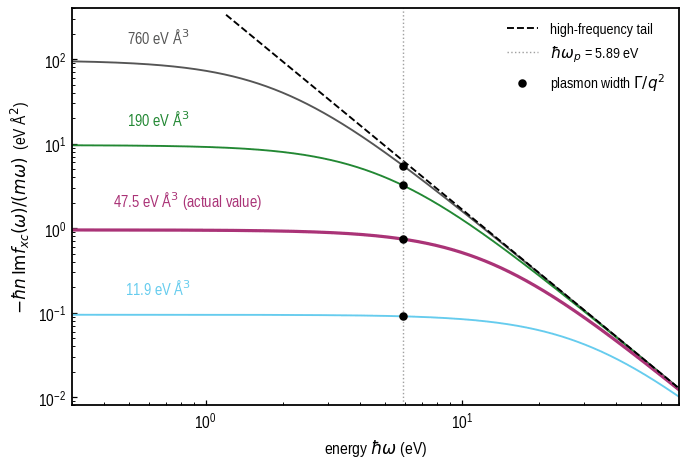

The plasmon of a uniform electron gas ($r_s=4$, zero temperature) has a small-$q$ linewidth $\Gamma$ proportional to $q^2$. Momentum-resolved energy-loss spectroscopy would give the coefficient $\Gamma/q^2$ directly.

A second quantity comes from elsewhere. Let $S=f_\infty-f_0$ be the difference between the high-frequency and static limits of the exchange-correlation kernel $f_{xc}$. Here $f_0$ belongs to the compressibility and $f_\infty$ to the third frequency moment of the density response. Neither requires a linewidth.

The Gross–Kohn–Iwamoto interpolation ties the two quantities together. The labels on the curves are values of $S$, rising by a factor of four from one curve to the next, at fixed density and fixed high-frequency tail. Only the magenta curve uses the value calculated for this gas; the others are hypothetical.

**Question.** Imagine a gas with $S$ near 380 eV Å$^3$, midway on a logarithmic scale between the green and grey curves. Its $\Gamma/q^2$ is measured to 4%. Within this model, how precisely does the measurement determine $S$?

**A.** To about 2.4%  
**B.** To about 4%  
**C.** To about 10%  
**D.** Hardly at all, because the tail alone sets the width

---

**Answer: C.**

Read the heights of the two upper black dots on the dotted line. Their ratio is about 1.7, although $S$ differs by a factor of 4. The mean exponent in $\Gamma\propto S^{\,p}$ is therefore

$$p\approx\frac{\ln 1.7}{\ln 4}\approx0.38,$$

and a 4% uncertainty in the width becomes $4\%/0.38\approx10\%$ in $S$. The linewidth still carries information about the step, but in compressed form.

**Why A fails.** It takes the exponent from the wrong energy. At the left edge of the figure, the green and grey curves are about a factor of 10 apart, which gives $p\approx\ln10/\ln4\approx1.66$ and an uncertainty of 2.4%. That is the low-frequency law, $S^{5/3}$. At the plasmon energy both curves have already left their plateaus.

**Why B fails.** It treats the width as proportional to $S$, which would put the two upper dots a factor of 4 apart. The kernel does have $S$ as a prefactor, but the energy at which each curve bends down also depends on $S$, as $S^{-2/3}$. A larger step raises the plateau and brings the bend to lower energy. Near-proportionality does occur on the dotted line, one interval lower: compare the green and magenta dots.

**Why D fails.** It would hold near the right edge, where the green and grey curves almost coincide with the dashed line. At the plasmon energy the green dot is still well below that line, and the two upper dots are clearly separate. The tail sets a ceiling for the width, which the grey dot approaches without reaching.

**The same exponent from a single curve.** All four curves have one shape, shifted on the logarithmic axes. If $m$ is the local logarithmic slope of a curve with respect to energy, then

$$p=\frac53+\frac23\,m .$$

On a plateau $m=0$ and $p=5/3$; on the tail $m=-5/2$ and $p=0$. Where the magenta curve crosses the dotted line, its slope is roughly $-0.5$, so $p\approx1.3$: for the actual gas, a 4% width would fix $S$ to about 3%.

That is precision within the interpolation, not accuracy. A screened two-pair calculation without exchange gives $\Gamma/q^2=0.26$ eV Å$^2$ for the same gas. Converted to a step with this family of curves, that width would return only about half the magenta value of $S$. Two assumptions connect the linewidth to an independently obtained $S$. One is the frequency shape. The other is that the plasmon's kernel, taken at $q\to0$ first, starts at zero frequency from the compressibility value $f_0$, for which the frequency goes to zero first. Comparing the two quantities tests both assumptions together.